Dear colleague,

When every added trap makes a conducting chain rarer by the same factor, the mean leakage of a sufficiently opaque oxide is carried by chains whose trap number lies within a small fraction of an optimum, and the number of gaps in the optimal chain grows as the square root of the thickness. I derive this twice: first by comparing chains term by term, then by integrating over the distribution of transmissions, with no maximisation. After numbers for a 7 nm layer, I set out what each route assumes.

## The model and the claim

Divide an oxide of thickness $t$ into parallel columns of equal area. Each column holds a chain of $N=0,1,2,\dots$ traps, evenly spaced between the electrodes, so that the column is cut into $M=N+1$ gaps of length $t/M$. The amplitude of a tunnelling electron decays with the same constant $\kappa$ in every gap. I take the transmission of the column to be the tunnelling factor of one gap,

$$T_N=\exp\left(-\frac{2\kappa t}{N+1}\right). \tag{1}$$

The case $N=0$ is direct tunnelling. The current through a column is $T_N$ times a scale that does not depend on $N$, so the mean leakage is proportional to the ensemble average $\langle T\rangle$.

Each added trap lowers the probability of a chain by a factor $p$, with $0<p\ll1$. This factor includes every requirement on the trap: that it exists, lies at the right place and has the right energy. The normalised probabilities and their tail sums are

$$P_N=(1-p)\,p^N,\qquad \mathrm{Prob}(N\ge n)=p^n. \tag{2}$$

All logarithms are natural. I abbreviate the opacity of the trap-free oxide and the cost of one trap as

$$A=2\kappa t,\qquad L=\ln(1/p).$$

The claim is that, for continuous $N$ and $A>L$, the mean leakage is dominated by the trap number $N_*$ and has the exponent $f_*$ given by

$$\boxed{\begin{aligned}N_*+1&=M_*=\sqrt{\frac{2\kappa t}{\ln(1/p)}},\\ f_*&=\ln(1/p)-2\sqrt{2\kappa t\,\ln(1/p)}.\end{aligned}} \tag{3}$$

Both words refer to the limit of large $A$ at fixed $p$. By "exponent" I mean that $\langle T\rangle$ equals $e^{f_*}$ times a factor that varies no faster than a power of $A$. By "dominated" I mean that chains whose $M$ differs from $M_*$ by more than any fixed fraction carry a share of the mean that tends to zero.

## First derivation: the largest term

### The best chain

Equations (1) and (2) give the mean as a sum over the number of gaps:

$$\langle T\rangle=(1-p)\sum_{M=1}^{\infty}e^{f(M)},\qquad f(M)=L-LM-\frac{A}{M}. \tag{4}$$

Here $f(M)=\ln(p^NT_N)$. The term $-LM$ penalises chains with many traps for their rarity, and the term $-A/M$ penalises chains with few traps for their long gaps. The leading $+L$ appears because $M$ gaps need $M-1$ traps.

Define $M_*=\sqrt{A/L}$, so that $A=LM_*^2$. Completing the square gives

$$LM+\frac{A}{M}=2LM_*+\frac{L(M-M_*)^2}{M}.$$

Since $LM_*=\sqrt{AL}$, this is

$$f(M)=L-2\sqrt{AL}-D(M),\qquad D(M)=\frac{L(M-M_*)^2}{M}. \tag{5}$$

The deficit $D$ vanishes at $M_*$ and is positive elsewhere. Its derivative $L-A/M^2$ is negative below $M_*$ and positive above it. The maximum of $f$ over continuous $M$ therefore lies at $M_*$ and has the value $f_*=L-2\sqrt{AL}$, as in (3).

A chain needs $M\ge1$, so the maximum lies inside the allowed range when $A>L$. For $A\le L$ the function $f$ decreases over that range, and its largest value is the direct-tunnelling exponent $f(1)=-A$. For $A>L$ the gain over direct tunnelling is

$$f_*+A=\left(\sqrt A-\sqrt L\right)^2, \tag{6}$$

which vanishes at $A=L$, so the two cases join continuously.

### Whole numbers of traps

Successive terms of (4) have the ratio

$$\frac{e^{f(M+1)}}{e^{f(M)}}=\exp\left[\frac{A}{M(M+1)}-L\right]. \tag{7}$$

This ratio falls as $M$ rises. The largest term is therefore the one whose integer $M$ satisfies

$$M(M-1)\le \frac AL\le M(M+1), \tag{8}$$

and two neighbouring terms tie at an equality. In particular, the one-trap term overtakes direct tunnelling at $A/L=2$, whereas the continuous optimum leaves $N=0$ at $A/L=1$.

### From the largest term to the sum

For a lower bound on the sum, keep the single term whose $M$ is the smallest integer not below $M_*$. It has $(M-M_*)^2<1$ and $M\ge M_*$, so its deficit is less than $L/M_*$.

For an upper bound, split the sum at $2M_*$. There are at most $2M_*$ terms with $M\le2M_*$, and each is at most $e^{f_*}$. For the others, expanding the square in (5) gives $D>L(M-2M_*)$. They lie below a geometric series of ratio $p$, whose sum is at most $e^{f_*}/(1-p)$. Restoring the factor $1-p$ of (4), we obtain

$$(1-p)\,e^{-L/M_*}\le\langle T\rangle\,e^{-f_*}\le2M_*+1. \tag{9}$$

At fixed $p$ the left side tends to a constant and the right side grows as $\sqrt A$. Hence $f_*$ is the exponent of the whole sum.

To establish dominance, fix a fraction $0<\epsilon<1$ and collect the terms with $|M-M_*|\ge\epsilon M_*$. Because $D$ rises on both sides of $M_*$, each of them has a deficit of at least $LM_*\epsilon^2/(1+\epsilon)$. At most $3M_*$ of them have $M\le3M_*$, and the geometric series bounds the rest by $e^{f_*-LM_*}/(1-p)$. Dividing by the single term kept for the lower bound, their share of the mean is at most

$$e^{L/M_*}\left[3M_*\exp\left(-\frac{LM_*\epsilon^2}{1+\epsilon}\right)+\frac{e^{-LM_*}}{1-p}\right].$$

This tends to zero as $M_*$ grows, which completes the first derivation.

## Second derivation: the distribution of transmissions

### The probability of a leaky column

Now sort the columns by how well they conduct. Give each column the attenuation $X=-\ln T$, and let $F(x)$ be the probability that $X\le x$. Thus $F(x)$ is the fraction of columns that transmit at least $e^{-x}$.

For each column, $e^{-X}=\int_X^\infty e^{-x}\,dx$. The integrand is positive, so the average and the integral can be exchanged. A given $x$ then receives a contribution from every column with $X\le x$:

$$\langle T\rangle=\int_0^\infty e^{-x}F(x)\,dx. \tag{10}$$

By (1), a column has $X\le x$ when it contains at least $A/x-1$ traps. I make $N$ continuous by extending the tail law $\mathrm{Prob}(N\ge n)=p^n$ to all real $n\ge0$, and mark this ensemble with a subscript $c$. Then

$$F_c(x)=\begin{cases}\exp(L-AL/x),&0<x\le A,\\ 1,&x>A.\end{cases} \tag{11}$$

### The mean in closed form

Insert (11) in (10), use the first line of (11) for all $x$, and subtract the excess:

$$\langle T\rangle_c=e^L\int_0^\infty e^{-x-AL/x}\,dx-R,$$

$$R=\int_A^\infty e^{-x}\left(e^{L-AL/x}-1\right)dx.$$

For $x\ge A$ we have $0\le L-AL/x=L(x-A)/x\le L(x-A)/A$. With $y=x-A$ it follows that

$$0<R\le e^{-A}\int_0^\infty e^{-y}\left(e^{Ly/A}-1\right)dy=\frac{L\,e^{-A}}{A-L}. \tag{12}$$

The last integral converges for $A>L$, which is how the condition of the claim enters this route.

In the main integral put

$$z=2\sqrt{AL},\qquad x=\frac z2\,e^u,$$

so that $x+AL/x=z\cosh u$. The modified Bessel function of the second kind has the representation

$$K_\nu(z)=\frac12\int_{-\infty}^{\infty}e^{\nu u-z\cosh u}\,du,$$

which is even in $\nu$. Since $dx=(z/2)e^u\,du$, the mean is

$$\langle T\rangle_c=e^L\,zK_1(z)-R. \tag{13}$$

For large $z$, write $\cosh u=1+u^2/2+u^4/24+\cdots$ and retain the Gaussian $e^{-zu^2/2}$ as a weight. Odd powers of $u$ integrate to zero, and the remaining factor is $1+\nu^2u^2/2-zu^4/24+\cdots$. The Gaussian averages of $u^2$ and $u^4$ are $1/z$ and $3/z^2$, so

$$K_\nu(z)=\sqrt{\frac{\pi}{2z}}\,e^{-z}\left[1+\frac{4\nu^2-1}{8z}+O(z^{-2})\right]. \tag{14}$$

Equation (13) becomes

$$\langle T\rangle_c=\sqrt{\frac{\pi z}{2}}\;e^{L-z}\left[1+\frac{3}{8z}+O(z^{-2})\right]-R. \tag{15}$$

By (12), the subtracted term obeys

$$R\,e^{z-L}\le\frac{L}{A-L}\exp\left[-\left(\sqrt A-\sqrt L\right)^2\right], \tag{16}$$

which tends to zero at large $A$. The prefactor in (15) grows as $A^{1/4}$. The exponent is therefore $L-z=L-2\sqrt{AL}$, in agreement with (3).

### The trap number seen by the current

Columns with attenuation between $x$ and $x+dx$ contribute $e^{-x}F_c'(x)\,dx$ to the mean, and they have $M=A/x$ gaps. In terms of $u$,

$$e^{-x}F_c'(x)\,dx=\frac z2\,e^{L}\,e^{-u-z\cosh u}\,du,\qquad M=\sqrt{\frac AL}\;e^{-u}.$$

Extend this weight to all $u$, which adds the region $x>A$. An integration by parts shows that the added weight equals $R$. Because $M<1$ in that region, the addition to the integral of any positive power of $M$ is less than $R$. Up to corrections that vanish with (16), the current-weighted moments, marked by a bar, are

$$\overline{M^j}=\left(\frac AL\right)^{j/2}\frac{K_{j+1}(z)}{K_1(z)}. \tag{17}$$

Using (14) for $j=1$ and $j=2$ gives

$$\overline M=\sqrt{\frac AL}\left[1+\frac{3}{2z}+O(z^{-2})\right],$$

$$\frac{\overline{M^2}-\overline M^{\,2}}{\overline M^{\,2}}=\frac{K_3K_1}{K_2^2}-1=\frac1z+O(z^{-2}). \tag{18}$$

The ratio of $\overline M$ to $\sqrt{A/L}$ tends to one, and the relative variance tends to zero. By Chebyshev's inequality, the share of the current outside any fixed fractional interval around $\sqrt{A/L}$ tends to zero. Both parts of (3) have now been obtained without a result of the first derivation.

### Returning to whole numbers

For integer $N$, the condition $X\le x$ requires at least $\lceil A/x\rceil-1$ traps, where the brackets denote rounding up. Then $F(x)=p^{\lceil A/x\rceil-1}$ is a staircase. Since $A/x\le\lceil A/x\rceil<A/x+1$, it lies between $e^{-AL/x}$ and $e^{L-AL/x}$ for every $x>0$. Integrating both limits in (10) gives

$$zK_1(z)\le\langle T\rangle\le e^L\,zK_1(z). \tag{19}$$

The limits differ by the factor $1/p$, which is independent of $A$, so the integer ensemble has the same exponent in the sense defined above.

## A stressed oxide of 7 nm

I represent your stressed silicon dioxide layer, of thickness 7 nm, by a model gate oxide with a rectangular barrier that the bias does not tilt. I assume a barrier height $\Phi$ of 3 eV above the electron's energy, a tunnelling mass $m^*$ of 0.5 electron masses, and a trap factor $p$ of 0.0001 after stress. All the following numbers belong to this model.

The decay constant $\kappa=\sqrt{2\Phi m^*}/\hbar$ is 6.27 nm⁻¹. Then $A$ is 87.8 and $L$ is 9.21, so the condition $A>L$ holds. Equation (3) gives 3.09 for $M_*$, a gap length of 2.27 nm, and an exponent of -47.68. The integer chains contribute as follows.

| Traps $N$ | Gap (nm) | $\ln(p^NT_N)$ | Share of $\langle T\rangle$ |
|---|---|---|---|
| 0 | 7 | -87.84 | 3.2 × 10⁻¹⁸ |
| 1 | 3.50 | -53.13 | 0.0038 |
| 2 | 2.33 | -47.70 | 0.86 |
| 3 | 1.75 | -49.59 | 0.13 |
| 4 | 1.40 | -54.41 | 0.0011 |

The ratio $A/L$ is 9.54, between 6 and 12, so (8) selects the two-trap chain. The full sum (4) is 2.22 × 10⁻²¹, which is 3.1 × 10¹⁷ times the direct transmission. The ratio $\langle T\rangle e^{-f_*}$ is 1.13, inside the limits 0.0507 and 7.18 of (9).

On the second route, $z$ is 56.9 and the bound (16) is 4.2 × 10⁻¹⁹. The closed form (13) gives 1.87 × 10⁻²⁰. The current-weighted number of gaps from (17) is 3.17, with a standard deviation of 0.42.

The continuous mean exceeds the integer mean by a factor of 8.4. The direction of this difference follows from the construction: the integer part of the continuous $N$ obeys (2), and its fractional part shortens the gaps further.

For your stress and thickness series, (3) predicts the slopes

$$\frac{\partial f_*}{\partial\ln p}=N_*,\qquad \frac{\partial f_*}{\partial t}=-\frac{2\kappa}{M_*},$$

taken at fixed $t$ and fixed $p$ respectively. In the model, $e^{f_*}$ thus rises locally as $p$ to the power 2.09. It decays with thickness at a rate of 4.06 nm⁻¹, against 12.5 nm⁻¹ for direct tunnelling.

The logarithm of the mean leakage falls ever more slowly with thickness, as chains with more traps take over in turn. In the figure, each straight line is one term $\ln(p^NT_N)$, for $N=0$ to 3, with $\kappa$ fixed at 6.27 nm⁻¹ and $p$ at 0.0001. The square-root exponent $f_*$ of (3) touches each line where $M_*=N+1$, and the logarithm of the full sum (4) stays close to it over the whole range.

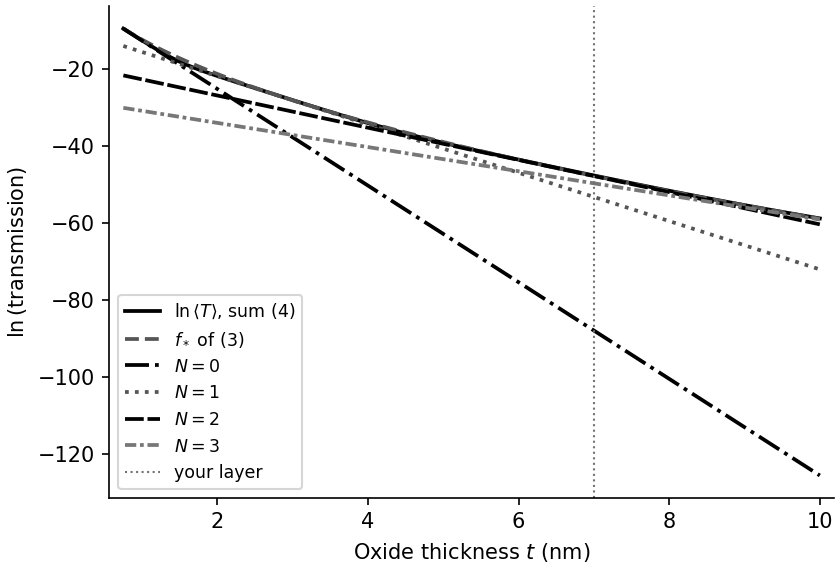

## What each route assumes

**Both routes** take one decay constant for all gaps, one cost factor for all traps, and a current scale independent of $N$. Both need $A>L$ for the optimum to contain a positive number of traps. The square-root dependence on thickness further requires that $\kappa$ and $p$ stay fixed as $t$ changes. The inequalities use $p<1$, so they include the sparse case $p\ll1$.

**The first route** assumes that the probability and transmission of each kind of chain are known separately. It keeps $N$ an integer in the sum and uses continuous $M$ to locate the peak of $f$. Its bounds (9) hold at finite thickness, and (8) names the leading integer chain.

Because it works term by term, this route can also take a prefactor. Suppose the $M$ gaps add as equal resistances in series, so that (1) is divided by $M$. The upper bound in (9) still holds, and the lower bound is divided by at most $M_*+1$, so the exponent is unchanged. The ratio (7) gains a factor $M/(M+1)$, which moves the tie between neighbouring chains to

$$A=M(M+1)\left[L+\ln\left(1+\frac1M\right)\right].$$

With the model's numbers, the two-trap chain remains the largest term.

**The second route** assumes the cumulative distribution $F(x)$. Any ensemble with the distribution (11) has the mean (13), whatever its geometry, and the relation $M=A/x$ is what converts an attenuation into a trap number. The closed form and the moments need continuous $N$. The expansions (15) and (18) also need large $z$ and a small right side in (16), whereas the integer bounds (19) need neither.

This route also shows what survives without even spacing. The widest of $M$ gaps is at least $t/M$ long. If a column transmits no more than the tunnelling factor of its widest gap, then $X\ge A/M$. With the trap numbers still distributed as in (2), uneven spacing cannot raise $F(x)$, and the upper bound in (19) remains valid.

**Passing from the mean to one device** takes a further premise, since neither derivation uses the correlations between columns. Suppose a device contains $n$ independent columns. Its current then has the relative variance

$$\frac1n\left(\frac{\langle T^2\rangle}{\langle T\rangle^2}-1\right).$$

Squaring (1) doubles $A$, so by (3) the second moment is dominated by chains with $M_*\sqrt{2}$ gaps, which are rarer than those that dominate the mean. With an assumed column area of 1 nm², the sum (4), evaluated at $A$ and at twice that opacity, shows that the standard deviation falls to the size of the mean at a device area of 2.9 × 10⁻⁴ cm².

A device contains no chain of two or more traps with probability $(1-p^2)^n$, and such devices have the mean transmission $(T_0+pT_1)/(1+p)$. For square model capacitors of side 1000 nm, they make up 99.0% of the population, and their average leakage is 0.38% of the ensemble mean.